Dear colleague,

In a column model of your MgO barrier, the Weibull slope of the breakdown times is the number of defects needed to bridge the barrier, multiplied by the exponent with which defects accumulate. Below are two derivations and the assumptions behind each.

## Model and conventions

Divide a barrier of thickness $d$ into sites of edge $\ell$. Each of the $N=A/\ell^2$ straight columns under the junction area $A$ then holds $n=d/\ell$ sites, with $n$ a whole number. Stress at constant bias starts at $t=0$ and fills sites with defects, and a filled site stays filled. The junction breaks down when the first column is full.

Let $F(t)$ be the probability of breakdown by time $t$, and define

$$H=-\ln(1-F),\qquad W=\ln H,\qquad \beta=\frac{dW}{d\ln t}.$$

A Weibull distribution $F=1-\exp[-(t/\tau)^\beta]$ is a straight line of slope $\beta$ in a plot of $W$ against $\ln t$. I also write

$$s=(t/t_0)^a,\qquad a>0,\quad 0<t<t_0,$$

where $t_0$ and $a$ are the same for all sites. The claim is

$$F\simeq 1-\exp\!\left[-N\left(\frac{t}{t_0}\right)^{an}\right],\qquad \beta\simeq an=\frac{a\,d}{\ell}.$$

## First derivation: counting full columns

Take the probability that a given site is filled by time $t$ to be $s$, independently for every site. A column is full with probability

$$q=s^n=(t/t_0)^{an}.$$

The junction is intact if none of its $N$ independent columns is full, so

$$1-F=(1-q)^N,\qquad H=-N\ln(1-q).$$

To see when this becomes a Weibull law, write the logarithm as an integral:

$$-\ln(1-q)=\int_0^q\frac{du}{1-u}.$$

The integrand lies between $1$ and $1/(1-q)$, hence

$$Nq\le H\le \frac{Nq}{1-q}.$$

For $q\ll1$ this gives $H\simeq Nq=N(t/t_0)^{an}$, which is the claimed distribution.

The slope follows without first approximating $F$. Since $d\ln q/d\ln t=an$,

$$\beta=\frac{d\ln H}{d\ln t}=an\,\frac{q}{(1-q)\,[-\ln(1-q)]}.$$

By the same bounds on the logarithm, the factor after $an$ lies between $1$ and $1/(1-q)$. It tends to $1$ as $q\to0$, so $\beta\to an$.

## Second derivation: following the columns in time

Now specify a rate instead of an occupation probability. Every empty site fills at the rate

$$g(t)=\frac{ds}{dt}=\frac{a}{t_0}\left(\frac{t}{t_0}\right)^{a-1},$$

whatever the state of the other sites. With $s$ as the clock, this rate is $1$ per unit of $s$.

Let $c_k(s)$ be the probability that a column holds $k$ defects. A column with $k$ defects has $n-k$ empty sites, so

$$\frac{dc_k}{ds}=(n-k+1)\,c_{k-1}-(n-k)\,c_k,\qquad c_0(0)=1,$$

with $c_{-1}=0$ and all other $c_k(0)=0$. The solution starts with $c_0=e^{-ns}$ and continues, for $k\ge1$, with

$$c_k(s)=(n-k+1)\int_0^s c_{k-1}(u)\,e^{-(n-k)(s-u)}\,du.$$

**Upper bound.** Replace the exponentials by $1$. Starting from $c_0\le1$, each integration raises the power of $s$ by one and divides by $k$. Because

$$\frac{n-k+1}{k}\binom{n}{k-1}=\binom{n}{k},$$

induction gives $c_k\le\binom nk s^k$.

**Lower bound.** Suppose $c_{k-1}(u)\ge\binom{n}{k-1}u^{k-1}e^{-nu}$, which holds for $k=1$. Since $e^{-(n-k)(s-u)}\ge e^{-n(s-u)}$, the two exponentials multiply to at least $e^{-ns}$, and the same integration gives $c_k\ge\binom nk s^k e^{-ns}$. Together,

$$\binom nk s^k e^{-ns}\le c_k\le\binom nk s^k.$$

A column is completed from the state with $n-1$ defects, where one empty site remains. Given that the junction is still intact, each column is known not to be full. The breakdown rate per unit of $s$ is therefore

$$h(s)=\frac{dH}{ds}=N\,\frac{c_{n-1}}{1-c_n}.$$

Inserting the bounds gives

$$Nn s^{n-1}e^{-ns}\le h\le\frac{Nn s^{n-1}}{1-s^n},$$

and integrating from $0$ to $s$ gives

$$Ns^n e^{-ns}\le H\le -N\ln(1-s^n).$$

For $ns\ll1$ both sides reduce to $Ns^n$. Hence $H\simeq N(t/t_0)^{an}$, as before.

For the slope, $d\ln s/d\ln t=a$ gives $\beta=a\,s\,h/H$. The bounds on $h$ and $H$ then yield

$$an\,e^{-ns}\,\frac{s^n}{-\ln(1-s^n)}\le\beta\le an\,\frac{e^{ns}}{1-s^n}.$$

Both limits tend to $an$ as $s\to0$.

## Numbers for a model sensor junction

Consider a square junction of side 10 µm with a barrier of 2 nm. I assume a site edge $\ell=$ 0.5 nm, an exponent $a=$ 0.5 and a time scale $t_0=$ 10⁹ s, and keep all three the same for the thinner barriers. The results belong to this model, not to measured MgO. The junction has $N=$ 4.00 × 10⁸ columns.

Setting $N(\tau/t_0)^{an}=1$ gives the Weibull scale time and, for a chosen failure probability $F$, the corresponding time:

$$\tau=t_0N^{-1/(an)},\qquad t_F=\tau\,[-\ln(1-F)]^{1/\beta}.$$

The last column of the table uses $F=$ 10⁻⁶.

| $d$ (nm) | $n$ | $\beta=an$ | $\tau$ (s) | $t_F$ (s) |
|---|---|---|---|---|
| 1 | 2 | 1.0 | 2.50 | 2.50 × 10⁻⁶ |
| 1.5 | 3 | 1.5 | 1840 | 0.184 |
| 2 | 4 | 2.0 | 50000 | 50.0 |

The thicker barrier gains twice: $\tau$ rises, and the early failures move closer to $\tau$ on a logarithmic time scale.

Solving the Weibull law $H=N(t/t_0)^{an}$ for the time gives the lines plotted here against $H$ for the three barriers, with $\ell=$ 0.5 nm, $a=$ 0.5, $t_0=$ 10⁹ s and $N=$ 4.00 × 10⁸ held fixed. Each line passes through $\tau$ at $H=1$ and through $t_F$ at the left-hand mark, where $F=$ 10⁻⁶. A thicker barrier has a higher line, which is the gain in $\tau$, and a flatter one, of gradient $1/\beta$, which keeps the early failures closer to $\tau$.

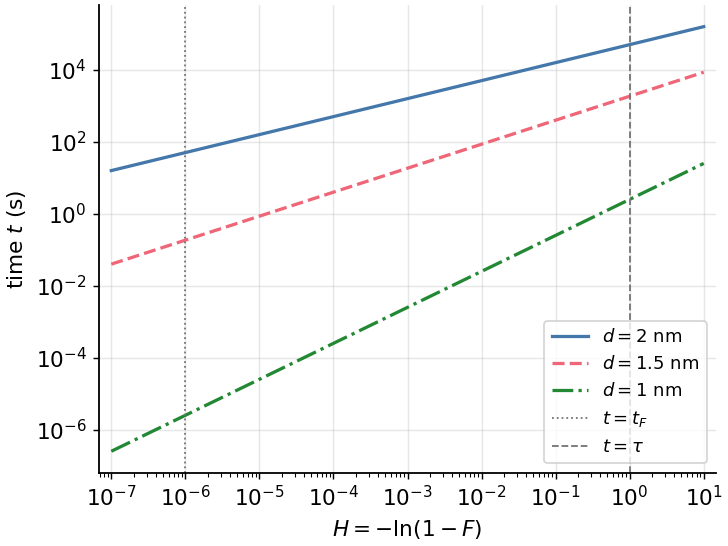

For the thickest barrier at $t=\tau$, the site occupation scale is $s=$ 0.00707 and $ns=$ 0.0283. The second derivation then confines the local slope to between 1.94 and 2.06. In the first derivation the correction is governed by $q=1/N=$ 2.50 × 10⁻⁹.

Two checks on your data follow from the formulas:

1. **Thickness.** At fixed $a$ and $\ell$, a plot of $\beta$ against $d$ is a straight line through the origin with gradient $a/\ell$. The slope $\beta$ therefore determines the ratio $a/\ell$, not $a$ and $\ell$ separately.
2. **Area.** At fixed thickness, $\tau\propto A^{-1/\beta}$. Enlarging the area by a factor of 100 multiplies $\tau$ by 0.0100 for the thinnest barrier in the table and by 0.100 for the thickest. The $\beta$ obtained this way must agree with the slope of the Weibull plot.

## What each route assumes

Both routes assume straight, independent columns, permanent defects, identical sites and breakdown at the first full column. Proportionality of $\beta$ to thickness further requires that the ratio $a/\ell$ does not change with $d$. A thickness-dependent $t_0$ would shift $\tau$ but leave $\beta=an$ intact.

**The counting route** assumes the occupation probability $s=(t/t_0)^a$ itself and the independence of sites at each time. It needs no rate law for an individual site. Its Weibull form requires $q=s^n\ll1$.

**The kinetic route** assumes that an empty site fills at a rate set by the time alone, unaffected by its neighbours. Its site occupation is $1-e^{-s}$, which equals $s$ to leading order. Its Weibull form requires the stronger condition $ns\ll1$ for $n\ge2$.

At a fixed ratio $t/\tau$, both conditions are met as $N$ grows, because $s=N^{-1/n}(t/\tau)^a$ tends to zero. In that limit the two routes give the same distribution and the same slope, $\beta=an=ad/\ell$.